# Tensile stress from island coalescence: the Nix–Clemens energy balance

**Question.** Islands of a Volmer–Weber film grow until their side walls face each other across narrow gaps. The walls then snap together and form grain boundaries, which stretches the grains. Find the largest mean in-plane stress that the released surface energy can pay for, and evaluate it for a model copper film on oxidised silicon.

## Premises and conventions

Tensile stress is positive. The $z$ axis is normal to the film.

1. Each stress-free grain is an upright prism of height $h$. Its base is a square or a regular hexagon whose inscribed circle has radius $a$. The grains form a periodic array, and facing walls are separated by a gap $g$.
2. The vertical planes midway between facing walls are mirror planes of film and substrate. The thick substrate keeps them at the fixed spacing $2a+g$.
3. The film is linearly elastic and isotropic, with Young's modulus $E>0$ and Poisson ratio $\nu$, where $-1<\nu<1/2$. Strains are small.
4. Film and substrate are free of stress before the gaps close. Body forces are absent, and the top surface is free of traction.
5. Closing a gap replaces two free surfaces, each of energy $\gamma_s$ per area, by one grain boundary of energy $\gamma_{gb}$ per area. Areas are measured in the undeformed state. These energies do not depend on strain, and the energies of the top surface and the base do not change.
6. Closing is isothermal, at fixed amount of matter and without external work. The free energy therefore cannot rise between the initial and the final state.

The energy released per area of closed gap is

$$\Gamma = 2\gamma_s-\gamma_{gb},\qquad \Gamma>0 .$$

The gap is thus a crack run backwards: an opening crack must be supplied with $\Gamma$ per area, and a closing one releases it.

## Step 1: Boundary area per volume

Let $P$ be the perimeter of the base and $S$ its area. Lines from the centre to the corners cut the base into triangles. Each has one side of the polygon as its base and the height $a$, so

$$S=\tfrac12 Pa .$$

The grain volume is $V=Sh=\tfrac12 Pah$. Suppose the walls have joined over a height $c\le h$, and write $f=c/h$. Every boundary is shared by two grains, so the boundary area per grain is $A=\tfrac12 Pfh$. Hence

$$\frac{A}{V}=\frac{f}{a}. \tag{1}$$

The result is the same for squares and hexagons.

## Step 2: The mean vertical stress vanishes

Cut a grain by a horizontal plane and consider the part above the cut. Its top is free of traction. Its side walls are either still open, and so free of traction, or joined on a mirror plane, where symmetry forbids shear traction. No vertical force acts on this part except through the cut, so equilibrium requires the total vertical force on the cut to be zero. This holds at each height. Denoting the average over the grain volume by a bar, we obtain

$$\bar\sigma_{zz}=0 .$$

The mean in-plane stress, which is the quantity sought, is defined as

$$\sigma=\tfrac12\left(\bar\sigma_{xx}+\bar\sigma_{yy}\right).$$

## Step 3: Least elastic energy for a given mean stress

The elastic energy density of an isotropic body is

$$w(\boldsymbol\sigma)=\frac{1}{2E}\left[(1+\nu)\sum_{ij}\sigma_{ij}^2-\nu\Big(\sum_i\sigma_{ii}\Big)^2\right].$$

For the stated ranges of $E$ and $\nu$ it is a positive quadratic form. Split the stress into its mean and a remainder, $\boldsymbol\sigma=\bar{\boldsymbol\sigma}+\boldsymbol\sigma'$, where $\boldsymbol\sigma'$ averages to zero. The cross terms are linear in $\boldsymbol\sigma'$ and average to zero as well, so

$$\overline{w(\boldsymbol\sigma)}=w(\bar{\boldsymbol\sigma})+\overline{w(\boldsymbol\sigma')}\ \ge\ w(\bar{\boldsymbol\sigma}). \tag{2}$$

Now write $\bar\sigma_{xx}=\sigma+d$ and $\bar\sigma_{yy}=\sigma-d$, and use $\bar\sigma_{zz}=0$. The sum of squares is $2\sigma^2+2d^2+2(\bar\sigma_{xy}^2+\bar\sigma_{xz}^2+\bar\sigma_{yz}^2)$, and the trace is $2\sigma$. Insertion gives

$$w(\bar{\boldsymbol\sigma})=\frac{1-\nu}{E}\,\sigma^2+\frac{1+\nu}{E}\left(d^2+\bar\sigma_{xy}^2+\bar\sigma_{xz}^2+\bar\sigma_{yz}^2\right)\ \ge\ \frac{1-\nu}{E}\,\sigma^2. \tag{3}$$

The elastic energy of a grain is therefore at least $V(1-\nu)\sigma^2/E$, however unevenly the stress is distributed.

## Step 4: Energy balance

Let $U_s$ be the elastic energy stored in the substrate per grain. Since the substrate starts free of stress, $U_s\ge0$. The change of free energy per grain is

$$\Delta F=V\,\overline{w}+U_s-\Gamma A\ \le\ 0 .$$

Dropping $U_s$ and using (2) and (3) gives

$$\frac{1-\nu}{E}\,\sigma^2\,V\le \Gamma A .$$

With (1) this becomes

$$\sigma\ \le\ \sqrt{\frac{f\,E\,(2\gamma_s-\gamma_{gb})}{(1-\nu)\,a}} .$$

The right-hand side is largest for walls joined over their full height, $f=1$:

$$\boxed{\;\sigma_{\max}=\sqrt{\frac{E}{1-\nu}\,\frac{2\gamma_s-\gamma_{gb}}{a}}\;} \tag{4}$$

At fixed material parameters this limit falls as $a^{-1/2}$. The film thickness has cancelled, because the stored and the released energy both grow in proportion to $h$.

## Step 5: The state that reaches the limit

Let the grains slide without friction on the substrate, and let all gaps close over the full height. Each grain is then stretched uniformly from the inscribed diameter $2a$ to $2a+g$. The strain is the same in all in-plane directions,

$$\varepsilon=\frac{g}{2a}.$$

Hooke's law with $\sigma_{xx}=\sigma_{yy}=\sigma$ and $\sigma_{zz}=0$ gives $\varepsilon=(1-\nu)\sigma/E$, hence

$$\sigma=M\varepsilon,\qquad M=\frac{E}{1-\nu}.$$

The substrate stores no energy, and the stress is uniform and equibiaxial. All inequalities in the derivation of (4) become equalities when $\Delta F=0$, that is, when $M\varepsilon^2=\Gamma/a$. This fixes the strain and the widest gap that can close completely in this way:

$$\varepsilon_{\max}=\sqrt{\frac{\Gamma}{Ma}},\qquad g_{\max}=2a\,\varepsilon_{\max}=2\sqrt{\frac{\Gamma a}{M}} . \tag{5}$$

A narrower gap gives the smaller stress $Mg/(2a)$. Complete closure of a wider gap would raise the free energy and is excluded by premise 6. The value (4) is thus an upper limit that the model can attain.

## Step 6: The form with $(1+\nu)/(1-\nu)$

Consider long parallel ridges of width $2a$, stretched uniformly across their length and held at zero strain along it. With a free top surface, the stress across the ridge is $E\varepsilon/(1-\nu^2)$, and the energy density is half the product of this stress and $\varepsilon$. Per unit length, a ridge has volume $2ah$ and one boundary of area $h$. The balance reads

$$\frac{E\varepsilon_1^2}{2(1-\nu^2)}\,2ah=\Gamma h\quad\Rightarrow\quad \varepsilon_1=\sqrt{\frac{(1-\nu^2)\,\Gamma}{Ea}} .$$

If this strain is assigned to both in-plane directions, the equibiaxial stress becomes

$$\sigma_1=\frac{E\varepsilon_1}{1-\nu}=\sqrt{\frac{1+\nu}{1-\nu}\,\frac{E\,(2\gamma_s-\gamma_{gb})}{a}}=\sqrt{1+\nu}\;\sigma_{\max}. \tag{6}$$

For $\nu>0$ this lies above (4), so it is also an upper bound, but a weaker one. A film of equiaxed grains at the stress $\sigma_1$ would store $1+\nu$ times the energy released by its boundaries. The limit that satisfies the balance in both directions together is (4).

## Numerical illustration: copper on oxidised silicon

The oxidised wafer serves as the thick substrate of premise 2. The elastic constants of copper are compiled room-temperature values listed by D. N. Blaschke: $C_{11}=$ 168.3 GPa, $C_{12}=$ 121.2 GPa and $C_{44}=$ 75.7 GPa. The film is modelled as an isotropic body with the Voigt averages

$$\kappa=\frac{C_{11}+2C_{12}}{3},\qquad G=\frac{C_{11}-C_{12}}{5}+\frac{3}{5}\,C_{44},$$

$$E=\frac{9\kappa G}{3\kappa+G},\qquad \nu=\frac{3\kappa-2G}{2(3\kappa+G)} .$$

These give $E=$ 145 GPa, $\nu=$ 0.323 and $M=$ 214 GPa.

The remaining inputs are assumed parameters of the model: $\gamma_s=$ 1.5 J/m², $\gamma_{gb}=$ 0.5 J/m² and $a=$ 20 nm. The released energy is then $\Gamma=$ 2.50 J/m².

| Quantity | Equation | Value |
|---|---|---|
| Largest mean stress $\sigma_{\max}$ | (4) | 5.18 GPa |
| Strain $\varepsilon_{\max}$ | (5) | 2.41 % |
| Widest gap closed completely $g_{\max}$ | (5) | 0.966 nm |
| Weaker bound $\sigma_1$ | (6) | 5.96 GPa |

**Answer.** For this model film, coalescence can produce a mean tensile stress of at most 5.18 GPa. With the other parameters unchanged, grains of four times the radius have half this limit, 2.59 GPa.

The limit $\sigma_{\max}$ falls steeply with radius for small grains and more gently for large ones, and the weaker bound $\sigma_1$ lies above it throughout. Both are plotted against the inscribed radius $a$ for the model copper film, with $E=$ 145 GPa, $\nu=$ 0.323 and $\Gamma=$ 2.50 J/m² held fixed.

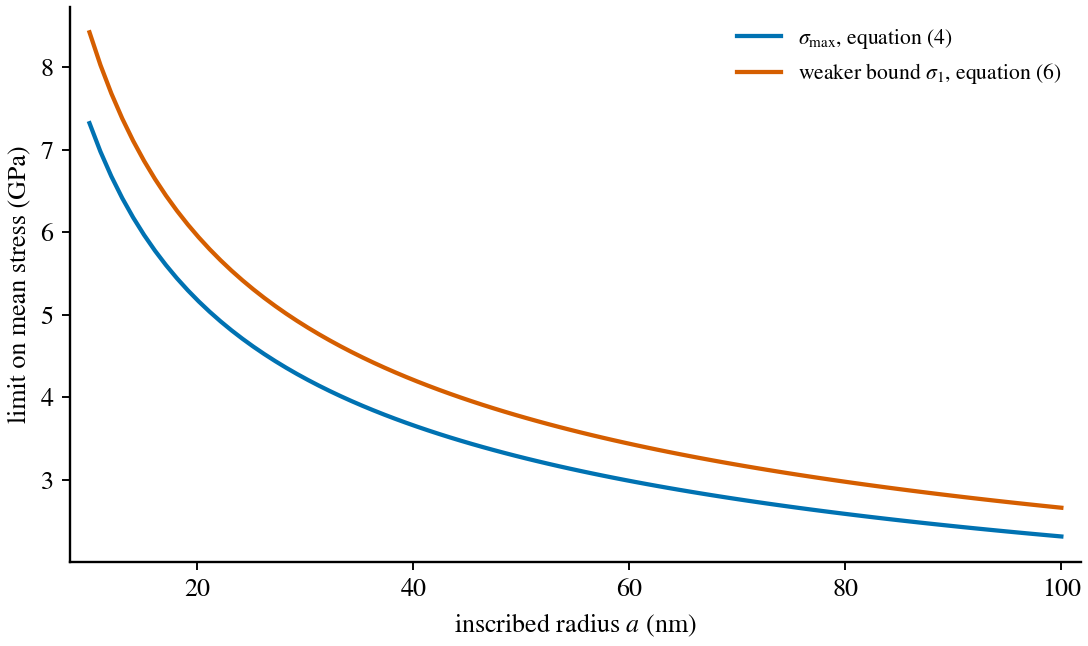

